# Generalised OEP with two orbital sets

**Conventions.** Hartree atomic units; the electron has charge $-1$. Formulas refer to one spin channel with $N$ occupied orbitals. The spin index is dropped and the orbitals of the other channel are held fixed.

The *canonical* orbitals solve

$$h\varphi_j=\varepsilon_j\varphi_j,\qquad h=-\tfrac12\nabla^2+v_s(\mathbf r),\tag{1}$$

with a real local potential $v_s$. The system is confined, so the eigenfunctions form a complete discrete set. Indices $i,j,k,l$ run over occupied orbitals, $a$ over unoccupied ones, $b$ over both. The occupied levels are non-degenerate and lie below all unoccupied ones.

The *localised* orbitals are a unitary mixture of the occupied canonical ones:

$$\psi_i=\sum_jU_{ij}\varphi_j,\qquad \varphi_j=\sum_iU_{ij}^*\psi_i,\qquad n_i=|\psi_i|^2.\tag{2}$$

The energy is $E=E_0+E_{\rm SIC}$. Here $E_0$ is the local spin-density energy: kinetic, external, Hartree and exchange-correlation parts. The Perdew–Zunger self-interaction correction is evaluated on the localised set:

$$E_{\rm SIC}=-\sum_i\big(E_H[n_i]+E_{xc}[n_i,0]\big),\qquad V_i=\frac{\delta E_{\rm SIC}}{\delta n_i}=-v_H[n_i]-v_{xc}[n_i,0].\tag{3}$$

The minus sign is thus part of $V_i$. Write

$$v_s=v_{\rm ext}+v_H+v_{xc}+v,$$

where $v_H$ and $v_{xc}$ belong to the full spin densities. The optimised effective potential (OEP) is the $v_s$ that makes $E$ stationary. The unknown is its correction part $v$.

## Problem 1. The Pederson condition

*Hold the $\varphi_j$ fixed. Find the condition for $E$ to be stationary in $U$.*

**Solution.** Unitarity gives

$$\sum_i\psi_i(\mathbf r)\psi_i^*(\mathbf r')=\sum_j\varphi_j(\mathbf r)\varphi_j^*(\mathbf r').$$

Both sets therefore have the same projector on the occupied space, the same kinetic energy and the same density $n=\sum_in_i$. So $E_0$ does not depend on $U$.

An infinitesimal rotation is $\delta\psi_i=\sum_kA_{ik}\psi_k$ with $A_{ik}^*=-A_{ki}$. Define $\lambda_{ki}=\langle\psi_k|V_i|\psi_i\rangle$. Then

$$\delta E_{\rm SIC}=\sum_{ik}\big(A_{ik}^*\lambda_{ki}+A_{ik}\lambda_{ki}^*\big)=\sum_{ik}A_{ik}B_{ik},\qquad B_{ik}=\langle\psi_i|V_i-V_k|\psi_k\rangle.$$

The second form follows by inserting $A_{ik}^*=-A_{ki}$ and exchanging $i$ and $k$ in the first term.

The matrix $B$ is anti-Hermitian, so $A_{ik}=\eta B_{ik}^*$ with small real $\eta$ is an allowed rotation. It gives $\delta E_{\rm SIC}=\eta\sum_{ik}|B_{ik}|^2$. Stationarity is therefore equivalent to $B=0$:

$$\langle\psi_i|V_i-V_k|\psi_k\rangle=0\quad\text{for all }i,k.\tag{4}$$

This is the Pederson condition. Since $B_{ik}=\lambda_{ki}^*-\lambda_{ik}$, it states that $\lambda$ is Hermitian. The unitary group is compact, so a continuous $E_{\rm SIC}$ has a minimum on it. We take $U$ at the minimum.

## Problem 2. The variation of $U$ drops out

*Let $U$ follow the $\varphi_j$ along a differentiable branch of solutions of (4). Find $u_j$, defined by $u_j\varphi_j=\delta E_{\rm SIC}/\delta\varphi_j^*$. Show that $\langle\varphi_k|u_j\varphi_j\rangle$ is Hermitian, and evaluate $\sum_j|\varphi_j|^2u_j$.*

**Solution.** By (2), a change of the canonical orbitals gives

$$\delta\psi_i=\sum_jU_{ij}\,\delta\varphi_j+\sum_k(\delta U\,U^\dagger)_{ik}\,\psi_k.$$

Varying $UU^\dagger=1$ shows that $\delta U\,U^\dagger$ is anti-Hermitian. The second term is thus a rotation of the kind treated in Problem 1, and by (4) it leaves the energy unchanged to first order. The first term gives

$$\delta E_{\rm SIC}=\sum_i\langle\delta\psi_i|V_i\psi_i\rangle+\text{c.c.}=\sum_j\Big\langle\delta\varphi_j\Big|\sum_iU_{ij}^*V_i\psi_i\Big\rangle+\text{c.c.}$$

Hence

$$\boxed{u_j=\frac1{\varphi_j}\sum_iU_{ij}^*\,V_i\,\psi_i}\tag{5}$$

No derivative of $U$ is needed. The equations below contain the product $u_j\varphi_j$, which stays finite at nodes of $\varphi_j$. For $U=1$, (5) reduces to $u_j=V_j$.

The occupied block is

$$\langle\varphi_k|u_j\varphi_j\rangle=\sum_{li}U_{lk}\lambda_{li}U_{ij}^*=(U^T\lambda\,U^*)_{kj}.$$

It is a unitary transform of $\lambda$, hence Hermitian by (4).

Finally multiply (5) by $|\varphi_j|^2$, sum over $j$ and use $\sum_jU_{ij}^*\varphi_j^*=\psi_i^*$:

$$\sum_j|\varphi_j|^2u_j=\sum_i|\psi_i|^2V_i.\tag{6}$$

The sum is real even where the single $u_j$ are complex.

## Problem 3. The generalised OEP equation

*Make $E$ stationary with respect to $v_s(\mathbf r)$. Show that transitions between occupied orbitals cancel.*

**Solution.** From (1) and the definition of $v$, $\delta E_0/\delta\varphi_j^*=(h-v)\varphi_j$. Adding (5),

$$\frac{\delta E}{\delta\varphi_j^*}=\varepsilon_j\varphi_j-(v-u_j)\varphi_j.$$

First-order perturbation theory, with phases chosen so that $\langle\varphi_j|\delta\varphi_j\rangle=0$, gives

$$\delta\varphi_j=\sum_{b\ne j}\varphi_b\,\frac{\langle\varphi_b|\delta v_s|\varphi_j\rangle}{\varepsilon_j-\varepsilon_b}.$$

The term $\varepsilon_j\varphi_j$ is orthogonal to $\delta\varphi_j$ and does not contribute. With

$$D_{bj}=\langle\varphi_b|(v-u_j)\varphi_j\rangle$$

the chain rule yields

$$\frac{\delta E}{\delta v_s(\mathbf r)}=\sum_j\sum_{b\ne j}\frac{\varphi_j^*(\mathbf r)\varphi_b(\mathbf r)\,D_{bj}}{\varepsilon_b-\varepsilon_j}+\text{c.c.}$$

Take two occupied orbitals $j,k$. The product $\varphi_j^*\varphi_k$ occurs in the term $(j,k)$ and in the complex conjugate of the term $(k,j)$. Its total coefficient is

$$\frac{D_{kj}-D_{jk}^*}{\varepsilon_k-\varepsilon_j}.$$

This vanishes: $v$ is real, and the occupied block of $u_j$ is Hermitian by Problem 2. The unoccupied orbitals remain, and stationarity requires

$$\boxed{\sum_j\sum_a\frac{\varphi_j^*(\mathbf r)\,\varphi_a(\mathbf r)\,\langle\varphi_a|(v-u_j)\varphi_j\rangle}{\varepsilon_a-\varepsilon_j}+\text{c.c.}=0}\tag{7}$$

Equations (1), (4), (5) and (7) are to be solved together. The canonical set supplies the energy denominators and the response to $\delta v_s$. The localised set supplies the potentials $V_i$. A constant added to $v$ drops out of (7), because $\langle\varphi_a|\varphi_j\rangle=0$.

## Problem 4. A KLI-type closure

*Replace every denominator $\varepsilon_a-\varepsilon_j$ in (7) by one constant. Eliminate the unoccupied orbitals and write the result in each orbital set. Then keep the diagonal terms.*

**Solution.** The common denominator factors out. Completeness gives, for any function $f$,

$$\sum_a\varphi_a\langle\varphi_a|f\rangle=f-\sum_k\varphi_k\langle\varphi_k|f\rangle.$$

Put $f=(v-u_j)\varphi_j$, multiply by $\varphi_j^*$, sum over $j$ and use (6):

$$n\,v=\sum_in_iV_i+\sum_{jk}\varphi_j^*\varphi_k\,D_{kj}.\tag{8}$$

The double sum is real because $D_{kj}$ is Hermitian, so the complex conjugate in (7) adds a factor 2, which has been divided out.

To pass to the localised set, combine (2) and (5):

$$(v-u_j)\varphi_j=\sum_iU_{ij}^*\,(v-V_i)\psi_i.\tag{9}$$

The sum over $j$ turns $U_{ij}^*\varphi_j^*$ into $\psi_i^*$. The sum over $k$ is the occupied projector, which is the same in both sets. So (8) is equivalent to

$$n\,v=\sum_in_iV_i+\sum_{ik}\psi_i^*\psi_k\,\langle\psi_k|v-V_i|\psi_i\rangle.\tag{10}$$

A closure of Krieger–Li–Iafrate (KLI) type is a second approximation: drop the off-diagonal terms. In (10), where $n>0$, this gives

$$\boxed{v=\sum_i\frac{|\psi_i|^2}{n}\,(V_i+c_i),\qquad c_i=\langle\psi_i|v-V_i|\psi_i\rangle}\tag{11}$$

The dropped terms carry the products $\psi_i^*\psi_k$ with $i\ne k$. They vanish for localised orbitals that do not overlap.

The same step in (8) gives

$$v=\sum_i\frac{n_i}{n}V_i+\sum_j\frac{|\varphi_j|^2}{n}D_{jj}.$$

The two closures are different approximations, although (8) and (10) are equivalent. Take $N=2$ with $|\varphi_1|^2=|\varphi_2|^2$. The canonical correction term is then constant in space, while (11) can have different offsets $c_1,c_2$ in different regions. We use (11) from here on.

## Problem 5. The constants and the localised Slater form

*Find the equations for the $c_i$ and solve them for $N=2$. When does (11) reduce to a weighted mean of the $V_i$?*

**Solution.** Define the localised Slater potential

$$\boxed{v_S=\sum_i\frac{|\psi_i|^2}{n}\,V_i}\tag{12}$$

Multiply (11) by $n_i$, integrate, and subtract $\langle\psi_i|V_i|\psi_i\rangle$:

$$c_i-\sum_kM_{ik}c_k=\int n_i\,(v_S-V_i)\,d^3r,\qquad M_{ik}=\int\frac{n_in_k}{n}\,d^3r.$$

Each row of $M$ sums to $\int n_i\,d^3r=1$. A common shift of all $c_i$ is therefore free; it is the free constant of $v$.

For $N=2$ put $w=n_1n_2/n$. Then $1-M_{11}=M_{12}=\int w\,d^3r$ and $n_1(v_S-V_1)=w\,(V_2-V_1)$. For $\int w\,d^3r>0$,

$$c_1-c_2=\frac{\int w\,(V_2-V_1)\,d^3r}{\int w\,d^3r}.\tag{13}$$

The step between the two regions is a mean of $V_2-V_1$ over the overlap region. The overall size of $w$ cancels, so weak overlap by itself does not make the step small.

Equation (11) reduces to (12), up to a constant, when all $c_i$ are equal. For $N=2$ a reflection that exchanges $n_1$ and $n_2$ is sufficient. It leaves $w$ unchanged and reverses the sign of $V_2-V_1$, so the numerator of (13) vanishes.

The weights $n_i/n$ in (12) are non-negative and sum to 1. Suppose the $n_i$ decay at least exponentially and $v_{xc}[n_i,0]$ vanishes as a positive power of $n_i$. Then each $V_i$ tends to $-1/r$, and so does $v_S$.

## Problem 6. Localised orbitals without overlap

*Set $\psi_i^*\psi_k=0$ at every point for $i\ne k$. Show that $v_S$ solves (7) without the common denominator, for any $U$.*

**Solution.** In the region occupied by $\psi_i$ we have $n=n_i$ and so $v_S=V_i$. More generally let $v=V_i+c_i$ there, with arbitrary constants. Then $(v-V_i)\psi_i=c_i\psi_i$, and (9) becomes

$$(v-u_j)\varphi_j=\sum_iU_{ij}^*\,c_i\,\psi_i.$$

The right side lies in the occupied space. Every $D_{aj}$ vanishes, and (7) holds term by term, whatever the denominators. The choice $c_i=0$ is $v_S$.

The premise concerns the $\psi_i$; the $\varphi_j$ may extend over all regions. At zero overlap (7) leaves the $c_i$ undetermined. For two orbitals we fix their difference by (13), with the tails of the densities retained.

## Problem 7. Two Na atoms: the localised set

**Model.** All numbers below belong to this model.

- Each Na atom is a core of charge $+1$ with one valence electron. The cores $A=L,R$ sit on the $z$ axis at $z_L=-R/2$ and $z_R=R/2$, with $R=$ 20 bohr.
- Both electrons have spin up, so $N=2$ and the other channel is empty.
- A core binds its own electron in the well $\tfrac12\omega^2|\mathbf r-\mathbf R_A|^2$, with $\omega=1/s^2$ and an assumed width $s=$ 3.5 bohr.
- A uniform field $F$ along $z$ adds the potential energy $Fz$.
- Seen from the other atom, each atom is neutral and unpolarised. Its core cancels the Hartree potential of its electron, and the interatomic electrostatic terms of $E_0$ sum to zero.
- Products of orbitals on different atoms are set to zero. The coupling is kept as a matrix element $-t$ of $h$ between the two lowest well states, with an assumed $t=$ 1 meV.
- Correlation is omitted and exchange is local: $E_{xc}[n,0]=-C\int n^{4/3}d^3r$ with $C=\tfrac34(6/\pi)^{1/3}$. Hence $v_{xc}[n,0]=-(6n/\pi)^{1/3}$.

*Let the occupied space be spanned by*

$$\chi_A=(\pi s^2)^{-3/4}e^{-r_A^2/2s^2},\qquad r_A=|\mathbf r-\mathbf R_A+Fs^4\,\hat{\mathbf z}|.$$

*Find the orbitals that minimise $E_{\rm SIC}$.*

**Solution.** The overlap integral that the model discards is $e^{-R^2/4s^2}=$ 2.85 × 10⁻⁴. The density $n_A=\chi_A^2$ has the Hartree potential $\operatorname{erf}(r_A/s)/r_A$. Three integrals are needed:

$$J=\int n_Av_H[n_A]\,d^3r=\frac{\sqrt{2/\pi}}{s},\qquad X=C\int n_A^{4/3}d^3r=\frac{C\,(3/4)^{3/2}}{\sqrt\pi\,s},$$

and $K=\int n_Lv_H[n_R]\,d^3r=1/R$ for spherical clouds without overlap. Their values are $J=$ 6.20 eV, $X=$ 2.65 eV and $K=$ 1.36 eV.

Any unitary mixture of $\chi_L$ and $\chi_R$ has the orbital densities

$$n_1=p\,n_L+q\,n_R,\qquad n_2=q\,n_L+p\,n_R,\qquad p=\frac{1+\mu}2,\quad q=\frac{1-\mu}2,$$

with $-1\le\mu\le1$. The phases drop out with the product $\chi_L\chi_R$. The two Hartree self-energies add to $(p^2+q^2)J+2pqK$, and the two exchange energies add to $-2X(p^{4/3}+q^{4/3})$. So

$$E_{\rm SIC}(\mu)=-\frac{J+K}2-\frac{J-K}2\,\mu^2+2X\big(p^{4/3}+q^{4/3}\big).\tag{14}$$

This is even in $\mu$, with slope

$$\frac{dE_{\rm SIC}}{d\mu}=-(J-K)\,\mu+\tfrac43X\,g(\mu),\qquad g=p^{1/3}-q^{1/3}.$$

On $0\le\mu<1$, $g''=(q^{-5/3}-p^{-5/3})/18\ge0$. With $g(0)=0$ and $g(1)=1$, convexity gives $g\le\mu$. The slope is therefore negative on $0<\mu\le1$ if $J-K>\tfrac43X$.

The model meets this condition: $J-K=$ 4.84 eV and $\tfrac43X=$ 3.53 eV. The minimum lies at $\mu=\pm1$:

$$\psi_1=\chi_L,\qquad\psi_2=\chi_R,\qquad E_{\rm SIC}=-J+2X.$$

Its value is −0.901 eV at every field. The evenly shared orbitals, $\mu=0$, are stationary too and so satisfy (4), but they are the maximum, higher by 1.33 eV. Condition (4) alone does not select the localised set.

## Problem 8. Two Na atoms: potential and response in the field

*Find $v$, confirm that the $\chi_A$ are self-consistent, and give $U$, the $u_j$ and the polarisability.*

**Solution.** By Problem 6, (7) is solved by $v=V_A+c_A$ on atom $A$. The field shifts both Gaussians by the same distance $-Fs^4$. Reflection in the plane midway between the shifted centres exchanges $n_L$ and $n_R$, so (13) gives $c_L=c_R$. Choose both zero. On atom $A$,

$$v=v_S=V_A=-\frac{\operatorname{erf}(r_A/s)}{r_A}+\Big(\frac{6n_A}{\pi}\Big)^{1/3}.\tag{15}$$

At the centre of either orbital,

$$v_S=-\frac{2-(6/\pi)^{1/3}}{\sqrt\pi\,s},$$

which is −3.33 eV, independent of $F$.

Potential (15) cancels the Hartree and exchange potentials of the atom's own electron. The other atom is neutral. What remains of $v_s$ is the well plus $Fz$. Completing the square shows that its ground state is $\chi_A$, with energy

$$\varepsilon_A=\bar\varepsilon+Fz_A,\qquad\bar\varepsilon=\tfrac32\omega-\tfrac12F^2s^4.$$

The ansatz of Problem 7 is therefore self-consistent. In the basis $\chi_L,\chi_R$,

$$h=\bar\varepsilon+\begin{pmatrix}-FR/2&-t\\-t&FR/2\end{pmatrix}.$$

The two levels are split by $W=\sqrt{F^2R^2+4t^2}$. Their orbitals are

$$\varphi_1=\cos\theta\,\chi_L+\sin\theta\,\chi_R,\qquad\varphi_2=-\sin\theta\,\chi_L+\cos\theta\,\chi_R,$$

$$\cos2\theta=\frac{FR}{W},\qquad\sin2\theta=\frac{2t}{W}.\tag{16}$$

The lowest unoccupied level lies at $\bar\varepsilon+\omega-|F|R/2$. Since $W\ge|F|R$, the level order assumed in the conventions holds if $W<\omega$. Here $\omega=$ 2.22 eV, while $W=$ 21.3 meV at the largest field used below, 0.02 V/nm.

The matrix that restores the atomic orbitals is

$$U=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.$$

Equation (5) then gives

$$u_1=\frac{\cos\theta\,V_L\chi_L+\sin\theta\,V_R\chi_R}{\cos\theta\,\chi_L+\sin\theta\,\chi_R},\qquad u_2=\frac{-\sin\theta\,V_L\chi_L+\cos\theta\,V_R\chi_R}{-\sin\theta\,\chi_L+\cos\theta\,\chi_R}.$$

Both equal $V_L$ on the left atom and $V_R$ on the right one. Thus $u_1=u_2=v_S$ for every $\theta$: the field rotates the canonical orbitals, and $U$ undoes the rotation.

The one-electron energy is the trace of the matrix $h$, namely $2\bar\varepsilon$. The on-site Hartree and exchange energies add $J-2X$, which $E_{\rm SIC}$ cancels. So

$$E=3\omega-F^2s^4.$$

The dipole moment of the two shifted electrons is $2Fs^4$, equal to $-dE/dF$. The polarisability is $2s^4=$ 300 atomic units, the sum for two separate one-electron wells.

## Problem 9. The same atoms with one orbital set

*Keep the orbitals of Problem 8, but evaluate (3) and (12) with $U=1$. Compare energy and potential with the two-set results as the field grows.*

**Solution.** The orbital densities are now $|\varphi_j|^2$. They have the form of Problem 7 with $\mu=\cos2\theta=FR/W$. The energy exceeds the two-set value by

$$\Delta E=E_{\rm SIC}(\mu)-E_{\rm SIC}(1),$$

with $E_{\rm SIC}$ from (14).

On the left atom the weights in (12) are $p$ and $q$. The potential of the first orbital there is

$$V_1=-p\,v_H[n_L]-q\,v_H[n_R]+p^{1/3}(6n_L/\pi)^{1/3},$$

and $V_2$ follows by exchanging $p$ and $q$. The one-set Slater potential is

$$v_S^{(1)}=-(p^2+q^2)\,v_H[n_L]-2pq\,v_H[n_R]+\big(p^{4/3}+q^{4/3}\big)\Big(\frac{6n_L}{\pi}\Big)^{1/3}.$$

At the centre of the left orbital, $v_H[n_L]=2/(\sqrt\pi\,s)$, $v_H[n_R]=1/R$ and $n_L=(\pi s^2)^{-3/2}$. The table gives both potentials at that point.

| $F$ (V/nm) | $\mu$ | $\Delta E$ (eV) | one set, $v_S^{(1)}$ (eV) | two sets, $v_S$ (eV) |
|---|---|---|---|---|
| 0 | 0 | 1.33 | −0.747 | −3.33 |
| 0.001 | 0.468 | 1.01 | −1.34 | −3.33 |
| 0.002 | 0.727 | 0.572 | −2.17 | −3.33 |
| 0.005 | 0.935 | 0.130 | −3.04 | −3.33 |
| 0.02 | 0.996 | 0.00729 | −3.31 | −3.33 |

At zero field $p=q=\tfrac12$, and the one-set potential removes half of the atom's own Hartree potential. It approaches (15) as the field localises the canonical orbitals. By (16) this happens on the scale $F=2t/R$, here 0.00189 V/nm.

The one-set potential $v_S^{(1)}$ is compared with the two-set potential $v_S$ in the figure, both taken at the centre of the left orbital and plotted against the field for $R=$ 20 bohr, $s=$ 3.5 bohr and $t=$ 1 meV. With two sets the value stays at −3.33 eV at every field. With one set it starts near the zero-field value of −0.747 eV, falls around $F=2t/R$, and comes close to the two-set value only for $F\gg2t/R$, where the canonical orbitals are themselves localised.

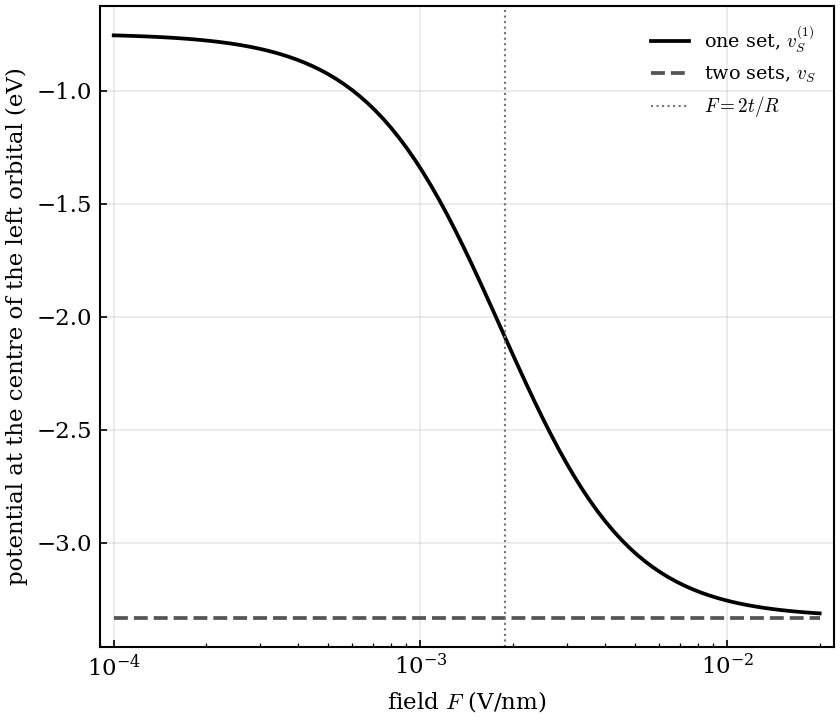

For $|F|\ll2t/R$ we have $\mu\simeq FR/2t$. Expanding (14) to second order,

$$\Delta E\simeq\Delta E(0)-\frac12\,\frac{\kappa R^2}{4t^2}\,F^2,\qquad\kappa=J-K-\tfrac49\,2^{2/3}X.$$

In the model $\kappa=$ 2.97 eV. The one-set energy on these orbitals thus has an extra curvature $-d^2\Delta E/dF^2=\kappa R^2/4t^2$ at zero field, equal to 8.09 × 10⁹ atomic units. No dipole moment corresponds to it, because the density does not depend on $\theta$. It grows as $1/t^2$ when the coupling is weakened. With two sets the energy and the potential (15) are independent of $t$, and the curvature is the polarisability $2s^4$.